Slow-wave velocity of a wide line over conducting silicon

Problem

A wide metal strip lies on silicon nitride of thickness b = 0.5 µm. Below it is silicon of thickness h = 50 µm and conductivity σ = 50 S/m, on a ground plane. The frequency is f = 200 MHz. The silicon has relative permittivity ε_Si = 11.7 (compiled value, Ioffe Institute). The nitride is modelled as lossless with an assumed ε_r = 7, so the results belong to this model. Take the metals as perfect conductors and the layers as uniform and nonmagnetic, with no depletion layer and no edge fields.

(a) Derive the slow-wave velocity. (b) Evaluate it and check its conditions. (c) Find the correction and the loss caused by the finite conductivity.

Solution

(a) Let x be the height above ground and let the fields vary as exp[j(ωt − kz)] along the line, with ω = 2πf and k₀ = ω/c. Conduction gives the silicon the complex relative permittivity

ε_s = ε_Si − jσ/(ωε₀).

The mode has a magnetic field H(x) directed across the strip width. In a layer of relative permittivity ε, Ampère's law gives

E_x = kH/(ωε₀ε), E_z = (dH/dx)/(jωε₀ε).

Faraday's law then gives d²H/dx² + q²H = 0, with q² = εk₀² − k². Since E_z vanishes on both metals, H is proportional to cos(q_s x) in the silicon and to cos[q_r(h + b − x)] in the nitride. Continuity of H and E_z at x = h requires

(q_r/ε_r) tan(q_r b) + (q_s/ε_s) tan(q_s h) = 0. (1)

Suppose first that |q_s h| ≪ 1 and |q_r b| ≪ 1. Then H is uniform through the stack: the silicon does not screen the magnetic field. Replacing each tangent by its argument gives

k₀²(b + h) = k²(b/ε_r + h/ε_s),

or

k² = k₀² ε_r(1 + h/b)/(1 + η), with η = hε_r/(bε_s). (2)

Because E_x is proportional to 1/ε, η is the ratio of the voltage across the silicon to that across the nitride. Suppose next that |η| ≪ 1, so that the silicon screens the electric field. Then v = ω/k becomes

v = c/√[ε_r(1 + h/b)]. (3)

For a strip of width w this equals 1/√(LC), with C = ε_rε₀w/b and L = µ₀(b + h)/w per unit length. The wave is slow because the nitride alone sets the capacitance, while the whole stack sets the inductance.

(b) With h/b = 100,

v = (3.00 × 10⁸ m/s)/√707 = 1.13 × 10⁷ m/s.

This is slower than a plane wave in the nitride by the factor √(1 + h/b) = 10.0. The phase delay is 1/v = 88.7 ps/mm and the wavelength is v/f = 56.4 mm.

For the conditions, σ/(ωε₀) = 4490 and k₀ = 4.19 m⁻¹. With k from (2), |q_s h| = 0.014 and |q_r b| = 5.5 × 10⁻⁵, so the magnetic field is unscreened. The voltage ratio is |η| = 0.156, small enough to treat as a correction.

(c) Keep η = 4.1 × 10⁻⁴ + j0.156 in (2), and write k = β − jα with β > 0. Then

β = 110.4 m⁻¹, α = 8.55 Np/m.

The phase velocity is ω/β = 1.14 × 10⁷ m/s, which is 0.92 % above (3). The attenuation is 20 log₁₀(e) α = 0.074 dB/mm. Keeping the cubic term of each tangent in (1) shifts k from (2), to first order, by

Δk/k = [(q_s h)² − (q_r b)²][h/(b + h) − η/(1 + η)]/6.

This gives |Δk/k| = 3.2 × 10⁻⁵, so the error of (3) here comes mainly from the voltage drop across the silicon.

The phase constant β climbs to the slow-wave value ω/v as the silicon begins to screen the electric field, and the attenuation α peaks in the crossover, where |η| is of order one. Both curves follow from (2) with σ varied at f = 200 MHz, b = 0.5 µm and h = 50 µm. The given σ = 50 S/m lies above the value 7.8 S/m at which |η| ≈ 1, so β has nearly reached its limit, while α still falls roughly as 1/σ.

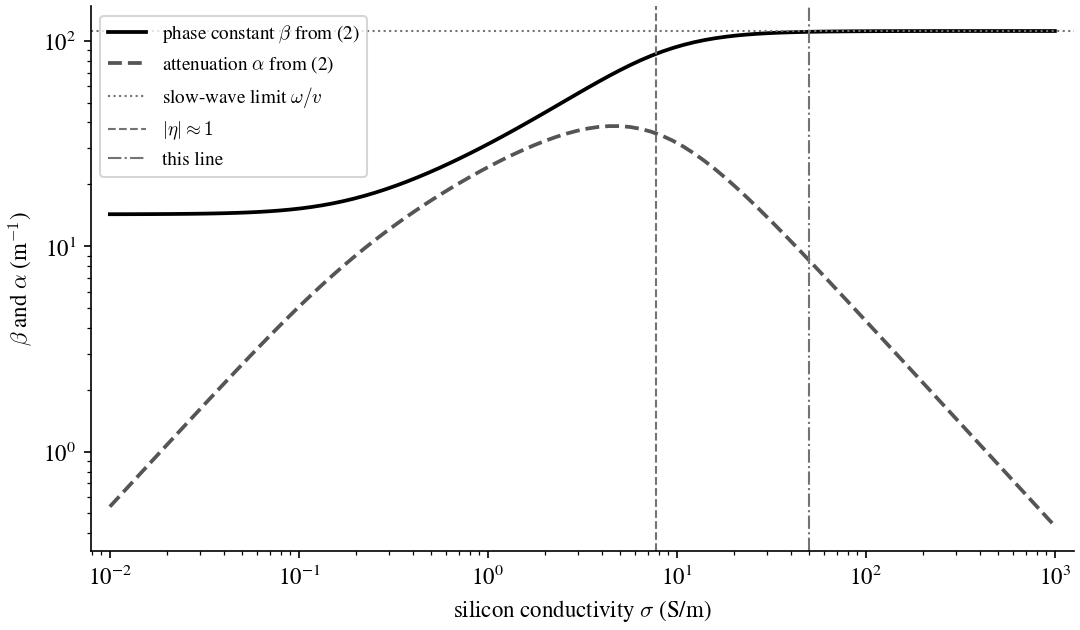

